\section*{Appendix: The Condon approximation in the mirror-image rule}

\subsection*{Premises}

Two Born--Oppenheimer states, $g$ and $e$, share one vibrational coordinate $q$ with mass $M$, frequency $\omega$ and force constant $K=M\omega^2$:
\begin{equation}
H_g=\frac{p^2}{2M}+\frac{K}{2}q^2,\qquad
H_e=E_{00}+\frac{p^2}{2M}+\frac{K}{2}(q-d)^2 .
\label{eq:H}
\end{equation}
Here $E_{00}$ is the 0--0 energy, $d\neq0$ the displacement and $E_R=Kd^2/2$ the relaxation energy. The vibrational eigenfunctions $|n_g\rangle$ and $|m_e\rangle$ and the transition dipole $\mu(q)$ are real. In either state the initial levels have normalised thermal populations $P_n\propto e^{-n\hbar\omega/k_BT}$. Electric-dipole transitions are treated by the golden rule, with a refractive index independent of frequency.

The lines lie at $x\equiv h\nu-E_{00}=l\hbar\omega$, with integer $l$. The extinction coefficient $\varepsilon(\nu)$ contains a factor $\nu$, and the photon emission rate per unit frequency $F(\nu)$ a factor $\nu^3$ ($\nu^4$ for power). Up to constants, the line weights of $\varepsilon/\nu$ and $F/\nu^3$ are, respectively,
\begin{equation}
A_l=\sum_n P_n\,\mu_{n+l,n}^2,\qquad
B_l=\sum_m P_m\,\mu_{m,m-l}^2,
\label{eq:AB}
\end{equation}
where $\mu_{mn}=\langle m_e|\mu(q)|n_g\rangle$ and terms with a negative index are absent. The mirror-image rule is the statement $A_l=B_{-l}$.

\subsection*{Where the assumption enters}

The reflection $q\to d-q$ exchanges the two wells. The parity of the oscillator functions then gives
\begin{equation}
\langle m_e|\mu(q)|n_g\rangle=(-1)^{m+n}\langle n_e|\mu(d-q)|m_g\rangle .
\label{eq:reflect}
\end{equation}
The Condon approximation, $\mu=\text{const}$, enters at this step: it makes $\mu_{mn}^2=\mu_{nm}^2$, so that the sums for $A_l$ and $B_{-l}$ agree term by term. Any dipole that is even about $q=d/2$ does the same. In an expansion about this midpoint the first term that breaks the rule is therefore the linear one, and we take
\begin{equation}
\mu(q)=\mu_c\left[1+\lambda\,(q-d/2)\right].
\label{eq:mu}
\end{equation}

\subsection*{The first correction}

Equation~\eqref{eq:H} gives $H_e-H_g=E_{00}-Kd\,(q-d/2)$. The matrix element of this operator between $\langle m_e|$ and $|n_g\rangle$ also equals $(E_{00}+x)\langle m_e|n_g\rangle$, with $x=(m-n)\hbar\omega$. Hence
\begin{equation}
\langle m_e|(q-d/2)|n_g\rangle=-\frac{x}{Kd}\,\langle m_e|n_g\rangle ,
\label{eq:key}
\end{equation}
and $\mu_{mn}=\mu_c(1-\eta x)\langle m_e|n_g\rangle$ with $\eta=\lambda/(Kd)$. In terms of the Franck--Condon weights $W_l=\sum_nP_n\langle (n+l)_e|n_g\rangle^2$,
\begin{equation}
A_l=\mu_c^2(1-\eta x)^2\,W_l,\qquad
B_l=\mu_c^2(1-\eta x)^2\,W_{-l}.
\label{eq:weights}
\end{equation}
The Franck--Condon weights are reflected between the two spectra, whereas the dipole factor is the same function of photon energy in both. At any temperature the rule is thus replaced by
\begin{equation}
\frac{A_l}{B_{-l}}=\left(\frac{1-\eta x}{1+\eta x}\right)^2
=1-4\eta x+O(\eta^2x^2).
\label{eq:ratio}
\end{equation}

This correction changes both the areas and the shapes of the bands. By completeness the $W_l$ sum to one, and by Eq.~\eqref{eq:key} their first two moments in $x$ are those of $E_R-Kdq$ in the thermal ground state. There $\langle q\rangle=0$ and $\langle q^2\rangle=\tfrac12(\hbar\omega/K)\coth(\hbar\omega/2k_BT)$, so the mean is $E_R$ and the variance is
\begin{equation}
\sigma^2=E_R\,\hbar\omega\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
Summing Eq.~\eqref{eq:weights} over all $l$ gives the area ratio
\begin{equation}
\rho=\frac{\sum_lA_l}{\sum_lB_l}
=\frac{(1-\eta E_R)^2+\eta^2\sigma^2}{(1+\eta E_R)^2+\eta^2\sigma^2}
=1-4\eta E_R+O(\eta^2).
\label{eq:area}
\end{equation}
For bands normalised to unit area, the ratio \eqref{eq:ratio} is divided by $\rho$ and becomes $1-4\eta(x-E_R)$ to first order. One standard deviation from the Condon centroid, the mismatch in shape is therefore $4|\eta|\sigma$. To the same order the centroids of absorption and emission are $\bar x_A=E_R-2\eta\sigma^2$ and $\bar x_B=-E_R-2\eta\sigma^2$. Both move in the same direction, and their midpoint is displaced from the 0--0 energy by
\begin{equation}
\Delta=\tfrac12(\bar x_A+\bar x_B)=-2\eta\sigma^2 .
\label{eq:shift}
\end{equation}
These first-order forms require $|\eta|E_R\ll1$ and $|\eta|\sigma\ll1$.

\subsection*{Size for a model F centre in KBr}

We model the centre as an electron of free mass $m_0$ in a hard-walled spherical cavity of radius $R_0+q$, embedded in an isotropic elastic medium. The equilibrium radius is assumed to be $R_0=a/2$, and the breathing quantum is assumed to be $\hbar\omega=10$~meV. The compiled values for KBr are the lattice constant $a=6.6$~\AA{} (300~K, Wikipedia) and the elastic constants $C_{11}=34.76$, $C_{12}=5.7$ and $C_{44}=5.07$~GPa (Oses 2018). We hold them independent of temperature.

The Voigt shear modulus is $G=(C_{11}-C_{12}+3C_{44})/5=8.85$~GPa. The radial displacement field $qR_0^2/r^2$ stores the energy $8\pi GR_0q^2$, and we take $K=16\pi GR_0=147$~N/m for both states. At $q=0$ the $1s$--$1p$ gap is
\begin{equation}
U_0=\frac{\hbar^2(z_1^2-\pi^2)}{2m_0R_0^2}=3.61\ \text{eV},
\end{equation}
where $z_1=4.493$ is the first positive zero of the spherical Bessel function $j_1$. Breathing leaves the three $1p$ states degenerate, so they contribute a constant factor. To retain the premise of equal force constants, we linearise the gap to $U_0(1-2q/R_0)$. Then $Kd=2U_0/R_0$, which gives $d=0.239$~\AA{} and $E_R=0.261$~eV.

The electronic wavefunctions scale with the cavity, so $\mu\propto R_0+q$. This has the form \eqref{eq:mu} with $\lambda=1/(R_0+d/2)$, and
\begin{equation}
\eta=\frac{1}{2U_0+E_R}=0.134\ \text{eV}^{-1}.
\end{equation}
The expansion parameter $\eta E_R$ is 0.035, and the first-order area ratio is 0.86. The table gives $\rho$ from the unexpanded Eq.~\eqref{eq:area}, together with the first-order changes of shape and position.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\sigma$ (meV) & $\rho$ & $4\eta\sigma$ (\%) & $\Delta$ (meV)\\
\hline
20 & 51.3 & 0.87 & 2.7 & $-0.70$\\
300 & 117 & 0.87 & 6.3 & $-3.7$\\
\hline
\end{tabular}
\end{center}

In this model the dipole strength in absorption is 13\% below that in emission, because the relaxed excited centre has the larger cavity. Normalising the bands removes this difference and leaves a common shift to lower energy, which is less than one twentieth of $\sigma$ at both temperatures.

Equation~\eqref{eq:weights} multiplies the same Franck--Condon weight $W_l$ by $(1-\eta x)^2$ in the absorption $A_l$ and by $(1+\eta x)^2$ in the mirrored emission $B_{-l}$. The figure shows both bands, not normalised to unit area, as envelopes of the lines for the model centre at 300~K, with $\hbar\omega=10$~meV, $E_R=0.261$~eV and $\eta=0.134$~eV$^{-1}$. In the Condon approximation they would coincide with $W_l$; the linear term lowers the absorption and raises the mirrored emission for $x>0$, while changing their shapes only slightly.

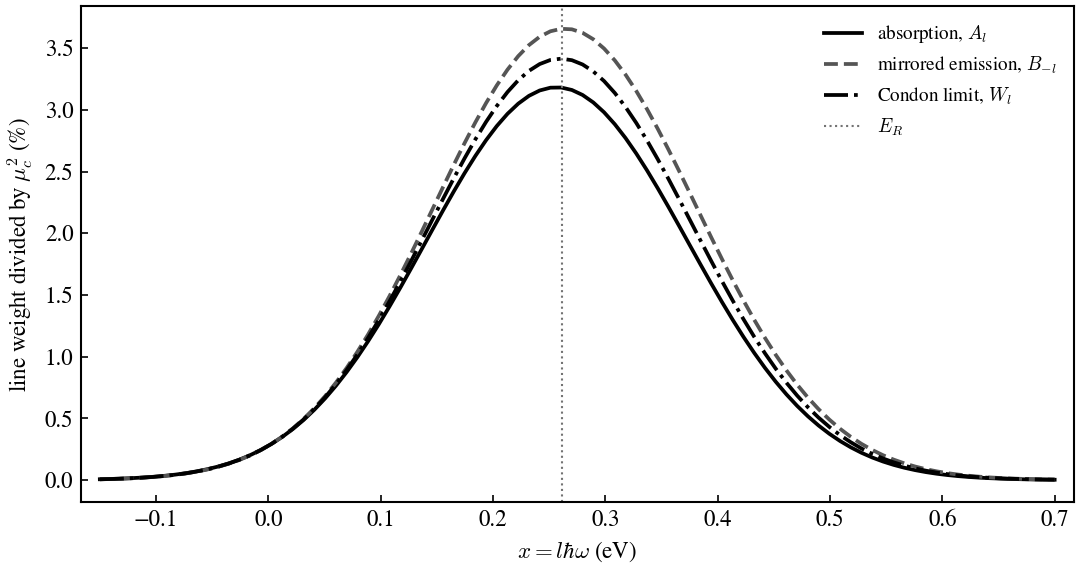

